\section*{Oxygen out-diffusion from a thin wafer: a wrong attempt and its repair}

The attempt below is wrong: it applies a half-space solution although the diffusion length is comparable with half the wafer thickness.

\paragraph{Model.}
A silicon wafer occupies $0\le x\le d$, with $d=50\,\mu\mathrm{m}$, and undergoes the $n=3$ tabulated steps. We assume instantaneous ramps, no oxygen loss to precipitates, and both faces held at the solubility $C_{sj}$ during step $j$. Diffusivity and solubility follow
\begin{equation}
D=D_0e^{-E_D/k_BT},\qquad C_s=Ae^{-E_s/k_BT},
\end{equation}
with assumed values $D_0=0.1\,\mathrm{cm^2/s}$, $E_D=2.5\,\mathrm{eV}$, $A=10^{23}\,\mathrm{cm^{-3}}$ and $E_s=1.5\,\mathrm{eV}$. The assumed uniform initial concentration is $C_0=10^{18}\,\mathrm{cm^{-3}}$. Material counts as denuded where the final concentration lies below an assumed threshold $C^*=8 \times 10^{17}\,\mathrm{cm^{-3}}$. All results belong to this model.

The variable $H=\int_0^t D\,dt'$ turns the diffusion equation into $\partial_HC=\partial_x^2C$. Let $H_j$ be its value at the end of step $j$, with $H_0=0$ and $C_{s0}=C_0$. Each step starts with a surface jump $\Delta_j$, whose final diffusion length is $\ell_j$:
\begin{equation}
\Delta_j=C_{sj}-C_{s,j-1},\qquad \ell_j=2\sqrt{H_n-H_{j-1}}.
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$j$ & Temperature ($^\circ$C) & Time (h) & $C_{sj}$ (cm$^{-3}$) & $\ell_j$ ($\mu$m)\\
\hline
1 & 1150 & 2 & $4.88 \times 10^{17}$ & 26.4\\
2 & 700 & 8 & $1.71 \times 10^{15}$ & 17.1\\
3 & 1000 & 16 & $1.15 \times 10^{17}$ & 17.1
\end{tabular}
\end{center}

\paragraph{The wrong attempt.}
Take the response to a unit jump as
\begin{equation}\label{eq:faulty}
u(x,\ell)=\operatorname{erfc}(x/\ell)\qquad\text{(wrong here)}.
\end{equation}
Superposing the jumps gives
\begin{equation}\label{eq:half}
C_{\mathrm h}(x)=C_0+\sum_{j=1}^n\Delta_j\operatorname{erfc}(x/\ell_j).
\end{equation}
Used for the front half and mirrored onto the back half, this predicts $8.93 \times 10^{17}\,\mathrm{cm^{-3}}$ at the midplane, denuded zones $19.1\,\mu\mathrm{m}$ deep, and an undenuded core $11.9\,\mu\mathrm{m}$ thick.

\paragraph{The symptom.}
Identical faces make the profile symmetric, so its midplane slope must vanish. Instead,
\begin{equation}
C_{\mathrm h}'(d/2)=-\frac{2}{\sqrt\pi}\sum_{j=1}^n\frac{\Delta_j}{\ell_j}e^{-d^2/4\ell_j^2}=1.18 \times 10^{20}\,\mathrm{cm^{-4}}.
\end{equation}
The mirrored profile has a cusp, which would require an oxygen source at the midplane.

\paragraph{The faulty line.}
Equation~\eqref{eq:faulty} obeys $u\to0$ as $x\to\infty$, whereas the wafer requires a unit response at $x=d$ too. With $\ell_1/(d/2)=1.06$, the midplane loses oxygen through both faces.

\paragraph{The mended derivation.}
Add image terms that restore the boundary value at each face in turn:
\begin{equation}\label{eq:images}
U(x,\ell)=\operatorname{erfc}\frac{x}{\ell}+\sum_{m=1}^\infty(-1)^{m-1}\left[\operatorname{erfc}\frac{md-x}{\ell}-\operatorname{erfc}\frac{md+x}{\ell}\right].
\end{equation}
With $\ell=2\sqrt{H-H_{j-1}}$, every term solves the diffusion equation and vanishes inside the wafer as $\ell\to0$. At $x=0$ the brackets vanish; at $x=d$ the terms cancel in pairs, leaving $\operatorname{erfc}0=1$. Thus $U=1$ on both faces, and superposition gives
\begin{equation}
C(x)=C_0+\sum_{j=1}^n\Delta_jU(x,\ell_j).
\end{equation}

\paragraph{Size of the error.}
At the midplane,
\begin{equation}
U(d/2,\ell)=2\operatorname{erfc}\frac{d}{2\ell}-2\operatorname{erfc}\frac{3d}{2\ell}+\cdots,
\end{equation}
and the profile peaks there at $7.86 \times 10^{17}\,\mathrm{cm^{-3}}$. The attempt overestimates this concentration by 13.6\,\%; the true depletion $C_0-C(d/2)$ is 2.00 times the predicted one. Since the peak lies below $C^*$, the predicted core does not exist: the model wafer is denuded throughout.

The final oxygen concentration, in units of $C_0$, is plotted across the wafer for $d=50\,\mu\mathrm{m}$ and the tabulated anneal. The mirrored half-space profile agrees with the image solution near the faces, but rises to a cusp at the midplane and exceeds $C^*=0.80\,C_0$ over the spurious core, 11.9 $\mu$m thick. The image solution has a smooth maximum of $0.786\,C_0$ and stays below the threshold everywhere.

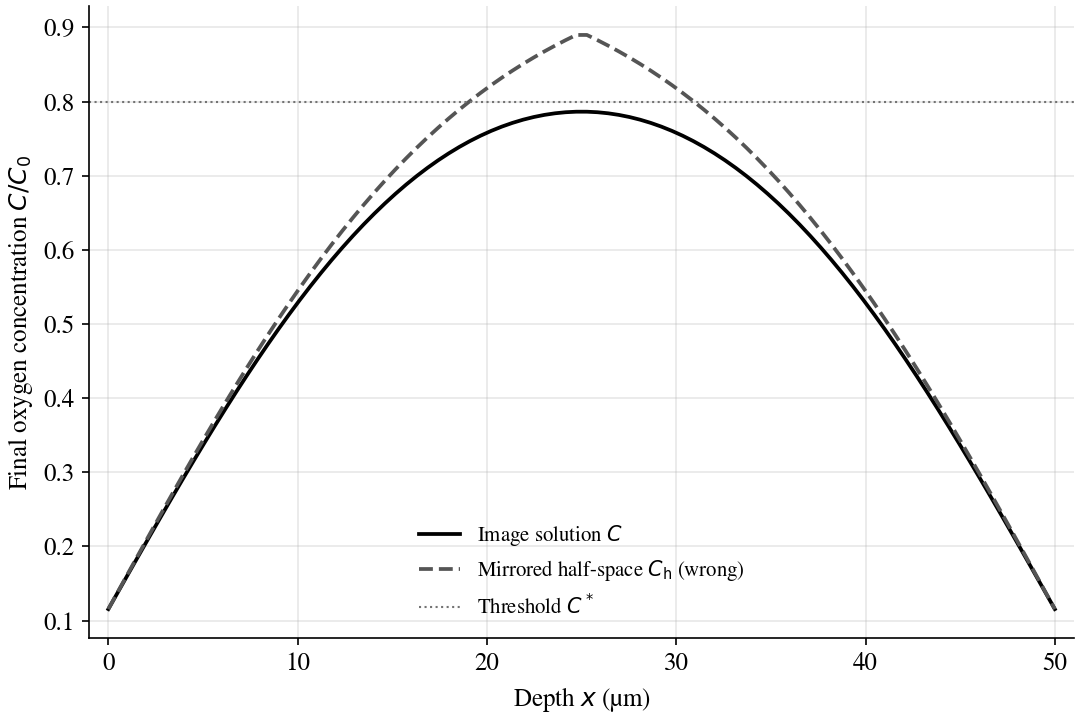

The brackets in Eq.~\eqref{eq:images} are nonnegative and decrease with $m$, so the first bounds the alternating sum. Hence, for $0\le x\le d/2$,
\begin{equation}
|C-C_{\mathrm h}|\le\sum_{j=1}^n|\Delta_j|\operatorname{erfc}\frac{d}{2\ell_j}.
\end{equation}
Equation~\eqref{eq:half} is therefore recovered for $d/2\gg\ell_1$, the largest diffusion length. For the same anneal and $d=200\,\mu\mathrm{m}$, the bound is $4.3 \times 10^{-8}\,C_0$.